# Equal valley edges: the assumption behind the conductivity mass

For three equivalent spheroidal valleys with longitudinal mass $m_l$ and transverse mass $m_t$, the conductivity of a cubic crystal is

$$\sigma_0=\frac{ne^2\langle\tau\rangle}{m_c},\qquad \frac{3}{m_c}=\frac{1}{m_l}+\frac{2}{m_t},$$

while the electron density $n$ is governed by a different mass,

$$m_d=3^{2/3}\,(m_l m_t^2)^{1/3}.$$

The word "equivalent" contains the assumption examined here: the three valley edges lie at the same energy. A strain with unequal extensions along the cubic axes separates them. For small separations, the leading correction to the conductivity along a cubic axis is in general linear in the separation, and that to $m_d$, with energies referred to the mean edge, is quadratic.

## Premises and conventions

The model places the electrons of AlAs in valleys centred at the X points. The six face centres of the Brillouin zone on the cubic axes form three pairs, and the members of a pair differ by a reciprocal lattice vector. There are therefore three complete valleys, labelled $i=x,y,z$ by their long axes. The edge of valley $i$ is $E_i$, and its kinetic energy is

$$\varepsilon=\sum_\alpha\frac{\hbar^2k_\alpha^2}{2m_\alpha^{(i)}},$$

with $\mathbf k$ measured from the valley centre. The mass $m_\alpha^{(i)}$ equals $m_l$ for $\alpha=i$ and $m_t$ otherwise.

The electron charge is $-e$ with $e>0$. The electric field $\boldsymbol{\mathcal E}$ is weak and uniform, and the valleys share one Fermi level $\mu$. Scattering is described by a scalar relaxation time $\tau(\varepsilon)$, the same function of kinetic energy in each valley. The masses and this function are held fixed when the edges move, so that the effect of unequal edges stands alone.

## Where the assumption enters

In the steady state the linearised Boltzmann equation gives the change of the distribution

$$\delta f=e\tau\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\frac{\partial f_0}{\partial\varepsilon},$$

where $f_0$ is the Fermi function at energy $E_i+\varepsilon$. Inserting $\delta f$ into the current density, with a factor 2 for spin, yields the conductivity tensor of valley $i$:

$$\sigma^{(i)}_{\alpha\beta}=2e^2\int\frac{d^3k}{(2\pi)^3}\,\tau(\varepsilon)\,v_\alpha v_\beta\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$

The substitution $k_\alpha=q_\alpha\sqrt{m_\alpha^{(i)}/m_e}$, with $m_e$ the free-electron mass, turns the ellipsoids of constant energy into spheres. In these coordinates $v_\alpha=\hbar q_\alpha/\sqrt{m_\alpha^{(i)}m_e}$. The average of $q_\alpha q_\beta$ over a sphere is $q^2\delta_{\alpha\beta}/3$, so $v_\alpha v_\beta$ averages to $2\varepsilon\,\delta_{\alpha\beta}/(3m_\alpha^{(i)})$. The Jacobian supplies the one-valley density of states

$$g_1(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m_1}{\hbar^2}\right)^{3/2}\varepsilon^{1/2},\qquad m_1=(m_lm_t^2)^{1/3}.$$

The valley tensor is thus diagonal:

$$\sigma^{(i)}_{\alpha\alpha}=\frac{e^2W_i}{m_\alpha^{(i)}},\qquad W_i=\frac23\int_0^\infty g_1\,\varepsilon\,\tau\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon .$$

For constant $\tau$, integration by parts gives $W_i=n_i\tau$, where $n_i=\int_0^\infty g_1f_0\,d\varepsilon$ is the density in valley $i$. For energy-dependent $\tau$ the average is defined by $W_i=n_i\langle\tau\rangle_i$.

The sum over valleys has the component

$$\sigma_{\alpha\alpha}=e^2\left[\frac{W_\alpha}{m_l}+\frac{\sum_iW_i-W_\alpha}{m_t}\right].$$

No relation between the valley edges has been used so far. If the edges coincide, every valley has $W_i=n\langle\tau\rangle/3$, and the bracket becomes $n\langle\tau\rangle/m_c$ for each direction. This is the first place where the assumption acts: it gives the three inverse mass tensors equal weights.

The second place is the density. With coincident edges, the total density of states is $3g_1$. Writing it as that of one spherical band requires $m_d^{3/2}=3m_1^{3/2}$, which is the stated density-of-states mass.

## The correction for unequal edges

Let $\bar E$ be the mean of the three edges and write

$$E_i=\bar E+\Delta_i,\qquad \sum_i\Delta_i=0.$$

A common displacement of all edges is absorbed in $\bar E$. The density $n$ is held fixed, and Boltzmann statistics are taken first. The factor $e^{(\mu-E_i)/k_BT}$ then multiplies both $W_i$ and $n_i$ and cancels from $\langle\tau\rangle_i$. All valleys retain the same $\langle\tau\rangle$, with its value for coincident edges, and differ in their population fractions

$$p_i=\frac{n_i}{n}=\frac{e^{-\Delta_i/k_BT}}{\sum_je^{-\Delta_j/k_BT}}.$$

Consequently

$$\sigma_{\alpha\alpha}=ne^2\langle\tau\rangle\left[\frac{p_\alpha}{m_l}+\frac{1-p_\alpha}{m_t}\right].$$

Division by $\sigma_0$ collects the masses in one dimensionless number:

$$\frac{\sigma_{\alpha\alpha}}{\sigma_0}=1-A(3p_\alpha-1),\qquad A=\frac{K-1}{2K+1},\qquad K=\frac{m_l}{m_t}.\tag{1}$$

For small $\Delta_i/k_BT$ the denominator of $p_i$ has no linear term, because the $\Delta_i$ sum to zero. Hence $p_\alpha=\tfrac13(1-\Delta_\alpha/k_BT)$ to first order, and

$$\boxed{\;\frac{\sigma_{\alpha\alpha}}{\sigma_0}=1+A\,\frac{\Delta_\alpha}{k_BT}\;}\tag{2}$$

For $K>1$ the coefficient $A$ is positive. Raising valley $\alpha$ moves electrons out of the valley whose heavy mass lies along $\alpha$ and into valleys whose light mass lies there. The conductivity along $\alpha$ rises. For $K=1$ the coefficient vanishes, since a transfer between spherical valleys changes no mass.

The correction is traceless. From (1) and $\sum_\alpha p_\alpha=1$,

$$\frac13\sum_\alpha\sigma_{\alpha\alpha}=\sigma_0$$

at any separation under Boltzmann statistics. The conductivity mass therefore still describes the mean of the three principal conductivities, although it no longer describes each of them. For a field along a unit vector $\mathbf u$, the longitudinal conductivity is $\sum_\alpha u_\alpha^2\sigma_{\alpha\alpha}$. Along $[111]$ each $u_\alpha^2$ is $1/3$, so this component keeps the value $\sigma_0$.

### One valley displaced against two

A strain with tetragonal symmetry about $z$ leaves $E_x=E_y$. With the splitting $S=E_z-E_x$ and $s=S/k_BT$, the displacements are $\Delta_z=2S/3$ and $\Delta_x=\Delta_y=-S/3$. The population of the $z$ valley is

$$p_z=\frac{1}{1+2e^{s}},$$

and expansion of (1) to second order gives

$$\frac{\sigma_{zz}}{\sigma_0}=1+A\left(\frac{2s}{3}-\frac{s^2}{9}\right),\qquad
\frac{\sigma_{xx}}{\sigma_0}=1-A\left(\frac{s}{3}-\frac{s^2}{18}\right).\tag{3}$$

In both components the second term is $-s/6$ times the first. This ratio measures the onset of curvature in the response to the splitting.

Equation (1) also supplies the limits. When $s\to+\infty$ the $z$ valley empties, and $\sigma_{zz}/\sigma_0$ tends to $1+A=m_c/m_t$. When $s\to-\infty$ all electrons occupy that valley, and the ratio tends to $1-2A=m_c/m_l$.

The relative change of the conductivity along $z$, divided by $A$, is plotted against the reduced splitting $s$ for Boltzmann statistics at fixed density and temperature. In this form the curves are the same for every mass ratio $K\neq1$. The linear correction is tangent to the full result at $s=0$ but runs past both limits, which the full result only approaches.

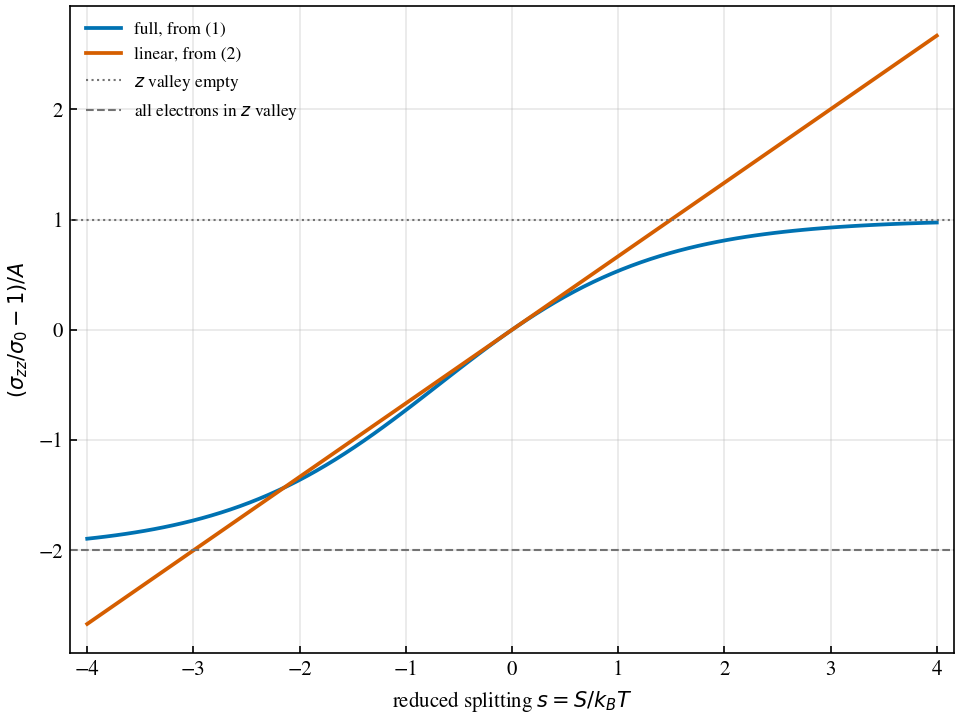

## The density-of-states mass

With unequal edges the density under Boltzmann statistics is

$$n=2\left(\frac{m_1k_BT}{2\pi\hbar^2}\right)^{3/2}e^{(\mu-\bar E)/k_BT}\sum_ie^{-\Delta_i/k_BT}.$$

An effective mass $m_d^*$ can be defined by writing $n$ as the density of one spherical band with its edge at $\bar E$. This gives

$$\frac{m_d^*}{m_d}=\left[\frac13\sum_ie^{-\Delta_i/k_BT}\right]^{2/3}
=1+\frac19\sum_i\left(\frac{\Delta_i}{k_BT}\right)^2+\dots\tag{4}$$

For the tetragonal splitting the quadratic term is $2s^2/27$. The linear term is absent because the density adds the valleys without regard to direction, so that linear gains and losses cancel. The conductivity along one axis weights them by different inverse masses, and its linear term survives. Thus a small splitting disturbs the conductivity mass before it disturbs the density-of-states mass, provided energies are referred to the mean edge.

## The same correction with Fermi statistics

The linear correction can also be found without the Boltzmann limit. Let $\eta=(\mu-\bar E)/k_BT$. Each $n_i$ is the same smooth function of $\eta-\Delta_i/k_BT$, so the linear changes of the three densities add to zero. At fixed $n$, therefore, $\eta$ keeps its unsplit value to first order.

Take $\tau\propto\varepsilon^{-1/2}$ as the model of scattering. The integrand of $W_i$ then contains $\varepsilon(-\partial f_0/\partial\varepsilon)$, and integration by parts gives

$$W_i\propto\ln\left(1+e^{\eta-\Delta_i/k_BT}\right).$$

Its logarithmic derivative with respect to $\eta$ is

$$w(\eta)=\frac{1}{(1+e^{-\eta})\ln(1+e^{\eta})}.$$

To first order $W_i$ is multiplied by $1-w\Delta_i/k_BT$, while the sum of the $W_i$ is unchanged. The general sum over valleys gives

$$\frac{\sigma_{\alpha\alpha}}{\sigma_0}=1+A\,w(\eta)\,\frac{\Delta_\alpha}{k_BT}.\tag{5}$$

For $\eta\to-\infty$, $w\to1$ and (2) returns. For large positive $\eta$, $w\to1/\eta$, and the correction becomes $A\Delta_\alpha/(\mu-\bar E)$. The Fermi energy measured from the mean edge has then replaced the thermal energy as the scale against which the displacement counts.

## A strained AlAs film

Consider an AlAs film with a free $(001)$ surface, compressed equally along $x$ and $y$. Strain is positive for extension, and the in-plane strain $e_\parallel$ has an assumed magnitude of 0.1 percent with negative sign. No stress acts along $z$, so linear elasticity gives

$$C_{11}e_{zz}+2C_{12}e_\parallel=0,\qquad e_{zz}=-\frac{2C_{12}}{C_{11}}\,e_\parallel .$$

The compiled elastic constants are $C_{11}=$ 119.9 GPa and $C_{12}=$ 57.5 GPa (Krieger 1995, temperature not stated). They are used at each temperature below.

To linear order in strain, a valley on a cubic axis moves by $\Xi_d(e_{xx}+e_{yy}+e_{zz})+\Xi_ue_{ii}$. The first term is common to the valleys and drops out of their splitting:

$$S=\Xi_u(e_{zz}-e_\parallel)=-\Xi_u\,e_\parallel\left(1+\frac{2C_{12}}{C_{11}}\right).$$

The model takes an assumed deformation potential $\Xi_u=$ 6 eV and assumed masses $m_l=$ 1.1 $m_e$ and $m_t=$ 0.2 $m_e$. The splitting is then 11.8 meV, with the $z$ valley raised. The masses give $m_c=$ 0.275 $m_e$, $m_d=$ 0.734 $m_e$ and $A=$ 0.375.

At 300 K the reduced splitting is $s=$ 0.455. Equation (2) predicts that the conductivity normal to the film changes by 11.4 percent and the in-plane conductivity by −5.68 percent. The full population formula (1) gives 10.4 and −5.20 percent. By (4), the density-of-states mass changes by 1.46 percent, less than either conductivity component in magnitude.

The linear correction grows as $1/T$ at fixed splitting. The table compares it with the result of (1); changes are in percent of $\sigma_0$ at the same temperature and density.

| $T$ (K) | $S/k_BT$ | $p_z$ | $zz$, linear | $zz$, full | $xx$, linear | $xx$, full |
|---|---|---|---|---|---|---|
| 300 | 0.455 | 0.241 | 11.4 | 10.4 | −5.68 | −5.20 |
| 150 | 0.909 | 0.168 | 22.7 | 18.6 | −11.4 | −9.32 |
| 77 | 1.77 | 0.0784 | 44.3 | 28.7 | −22.1 | −14.3 |

At 77 K the linear value for $zz$ exceeds the limit $A$ that complete emptying of the $z$ valley would allow. The linear correction has therefore left its range, and (1) must be used in its place.

The table rests on Boltzmann statistics, which can be checked for an electron density of 10¹⁶ cm$^{-3}$. The quantity $e^{(\mu-E_x)/k_BT}$ equals $p_xn/N_1$, where $N_1=2(m_1k_BT/2\pi\hbar^2)^{3/2}$. At 77 K it is 0.00673, below one hundredth, in each of the two lower valleys. It is smaller still in the raised valley.

For comparison, a denser model film with the same splitting at 300 K and an assumed $\eta=$ 3 has $w=$ 0.312. With $\tau\propto\varepsilon^{-1/2}$, equation (5) then gives a normal-direction correction of 3.55 percent, smaller than under Boltzmann statistics.

### Consequence for a mass inferred from conductivity

Suppose that $n$ and $\langle\tau\rangle$ are known and a mass is inferred from the in-plane conductivity through $m_{xx}=ne^2\langle\tau\rangle/\sigma_{xx}$. Equation (1) gives $m_{xx}=m_c\,\sigma_0/\sigma_{xx}$. In the compressed model film at 300 K this is 0.290 $m_e$ instead of the conductivity mass 0.275 $m_e$. The difference comes from the populations, since $m_l$ and $m_t$ have been kept fixed.

The linear result also converts a tolerance into a strain. If the in-plane correction is to have magnitude $t$, then

$$|e_\parallel|=\frac{3t\,k_BT}{A\,\Xi_u\,(1+2C_{12}/C_{11})}.$$

For $t=$ 1 percent at 300 K, the model gives a strain magnitude of 0.0176 percent. 